Geometric levelling of a V-groove: limits and scaling

1. The model

A long, isolated, symmetric groove is cut into a flat surface, called the field. Its depth is d, each wall makes the half-angle a with the vertical (0 < a < π/2, in radians), and its half-width is w = d tan a. In cross-section, x is the lateral distance from the groove axis and z is the height above the original field. The substrate surface is z = (|x| − w) cot a for |x| ≤ w, and z = 0 outside.

Metal grows at the same normal velocity v at every exposed point and does not move afterwards. The sharp edges of the mouth grow in all outward directions at that velocity. At thickness h = ∫v dt, the film surface is therefore the upper envelope of circles of radius h centred on the substrate surface. Growing by h₁ and then by h₂ covers the same points as growing by h₁ + h₂, so a uniform seed layer counts as part of h.

The residual depth D is the height of the coated field, z = h, minus the height of the film on the axis. All results below rest on these premises.

2. Dimensional analysis

Predict: does plating twice as fast, to the same thickness, leave a shallower groove?

It does not, because velocity and time enter through h alone. The lengths D, h, w and d form three independent ratios, and w/d = tan a, so

D = w f(h/w, a).

Two parameters remain to be explored, h/w and a. Magnifying the groove and the film together magnifies D by the same factor.

3. The two stages

Predict: if every surface grows equally fast, how can the bottom gain on the field?

A circle centred on the wall at lateral position x, with 0 ≤ x ≤ w and x ≤ h, meets the axis at the height

g(x) = (x − w) cot a + √(h² − x²).

Circles centred on the field reach no higher on the axis than the one centred on the edge, so the film height there is the maximum of g. This function is concave, and its derivative cot a − x/√(h² − x²) vanishes at x = h cos a. There g = −d + h/sin a. The two advancing walls thus intersect at a point that rises faster than the field, and

D = d − kh, with k = 1/sin a − 1.  (1)

This is stage I. It is linear in h, so the thin-film limit has no higher-order correction.

Predict: does the groove vanish at h = d/k?

Equation (1) requires the maximising point x = h cos a to lie on the wall. That point reaches the edge x = w at the crossover thickness

h* = w/cos a.

Since d/k = h*(1 + sin a), the crossover comes first. Beyond it the maximum stays at the edge, where g = √(h² − w²), and

D = h − √(h² − w²), for h ≥ h*.  (2)

This is stage II. The straight walls have been consumed, and two circular arcs centred on the edges meet on the axis. The depth is positive at every finite h and no longer depends on a.

4. The crossover

Predict: does the levelling rate jump at h*?

Let ψ be the half-angle of the notch in the film. In stage I, ψ = a. In stage II the arcs have slope of magnitude w/√(h² − w²) = cot ψ on the axis, so cos ψ = w/h. Differentiating (1) and (2) gives one law for both stages:

dD/dh = 1 − 1/sin ψ.

At h* the arcs also give ψ = a, so the rate is continuous. Afterwards the notch opens and the rate falls towards zero. Both formulas give the crossover depth

D* = w(1 − sin a)/cos a, or D*/d = sin a/(1 + sin a).

The second derivative does jump, from zero to w²/(h*² − w²)^(3/2) = 1/(w tan³a). The leading departure from the straight line, just beyond h*, is therefore

D ≈ d − kh + (h − h*)²/(2w tan³a).

Because D*/d < 1/2, the first half of the depth is removed within stage I at every angle. The thickness that does this is

H = d/(2k) = w(1 + sin a)/(2 cos a).

5. Thick films

Predict: is the final decay exponential or a power law?

Expanding (2) for h ≫ w, with h ≥ h*, gives a power law:

D = (w²/2h)[1 + w²/(4h²) + O(w⁴/h⁴)].

Here w²/2h means w²/(2h), and we call it the tail. Isolating the root in (2) and squaring gives 2hD = w² + D². The thickness needed for a target depth D ≤ D* is then

h = w²/(2D) + D/2.  (3)

The same relation shows that the tail falls short of D by the fraction ε = D/(2h). Substituting D = 2εh gives the thickness at which the shortfall has dropped to ε:

h = w/[2√(ε(1 − ε))].  (4)

This second crossover lies in stage II provided ε ≤ (1 − sin a)/2, the shortfall at h*.

6. Narrow and shallow grooves

Predict: at fixed width, which groove loses half its depth sooner, a deep one or a shallow one?

For a narrow groove, a ≪ 1, expanding the sine and cosine gives

k ≈ 1/a − 1 + a/6,
h* ≈ w(1 + a²/2),
D*/d ≈ a − a²,
H ≈ (w/2)(1 + a).

The walls close sideways, so the half-width sets the thickness scale. As a → 0 at fixed w, the initial depth diverges, yet a film of thickness w leaves a depth that tends to w.

For a shallow groove, let b = π/2 − a ≪ 1 be the inclination of the wall, so that d = w tan b. Then

k ≈ (b²/2)(1 + 5b²/12),
h* ≈ (w/b)(1 + b²/6),
D*/d ≈ 1/2 − b²/8,
H ≈ (w/b)(1 − b²/12).

The depth is of first order in b, but the levelling rate is of second order. Both h* and H therefore approach w²/d, which is much larger than w: the deep groove loses half its depth sooner.

The expression h* = w√(1 + w²/d²) joins the two limits. Its asymptotes w and w²/d cross at w = d, or a = π/4. The depth falls faster than the field thickens when k > 1, which in stage I means a < π/6.

7. A silicon groove with a copper seed

Take an anisotropically etched groove bounded by {111} walls in a (100) silicon surface. The normals [111] and [100] enclose an angle whose cosine is 1/√3. Hence sin a = 1/√3, a = 35.3° and k = √3 − 1 = 0.732. This angle lies between π/6 and π/4, so we use (1) and (2) without expansion in a.

Let w = 200 nm, which gives d = 283 nm. Half the depth is gone at H = 193 nm. Stage I ends at h* = 245 nm, with D* = 104 nm.

For the model film, assume a uniform copper seed of thickness s = 20 nm and a constant plating velocity v = 5 nm/s. The plating time is t = (h − s)/v. The seed and the times are the model's:

Seed alone: h = 20 nm, t = 0, D = 268 nm.
Stage I: h = 100 nm, t = 16 s, D = 210 nm.
Crossover: h = 245 nm, t = 45 s, D = 104 nm, tail 81.6 nm.
Stage II: h = 400 nm, t = 76 s, D = 53.6 nm, tail 50 nm.
Stage II: h = 1000 nm, t = 196 s, D = 20.2 nm, tail 20 nm.

Extrapolating (1) would predict a flat surface at h = 386 nm, where (2) still gives 55.8 nm. By (4), the shortfall of the tail drops to ε = 0.01 at h = 5.03 w.

The residual depth D of this groove, with w = 200 nm and a = 35.3°, is plotted against the film thickness h, together with the extrapolated line (1) and the tail w²/(2h). The depth follows the line up to h* = 245 nm and leaves it there without a kink. While the line runs on to zero, the depth stays positive and approaches the tail from above.

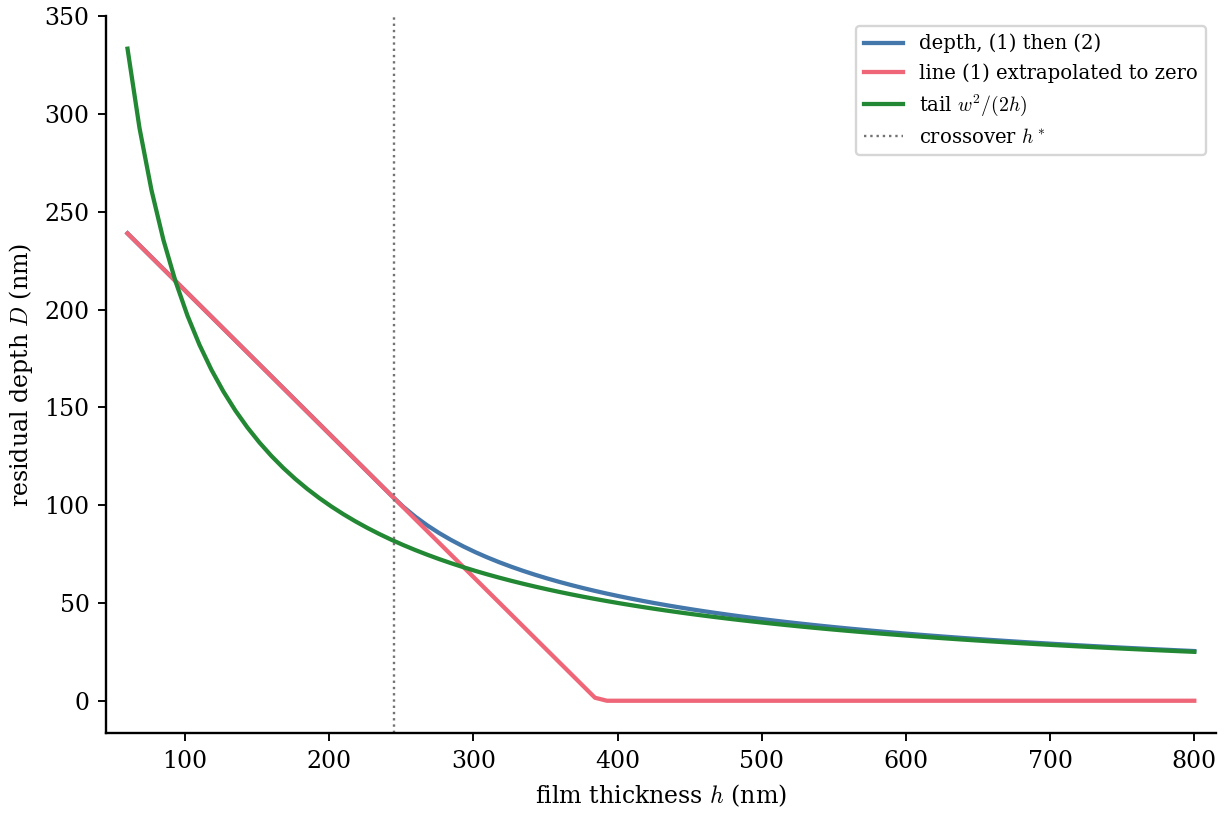

Predict: how much metal brings the depth down to 10 nm, and what changes if the groove is twice as wide?

The target is below D*, so (3) applies and gives h = 2005 nm, reached in the model after 397 s. Stage I removes 63.4% of the initial depth with 12.2% of this thickness. Doubling w raises the requirement to 8005 nm, nearly four times as much. At fixed angle, a fixed fraction D/d costs a thickness proportional to w, whereas a fixed depth D ≪ w in stage II costs a thickness proportional to w² at leading order.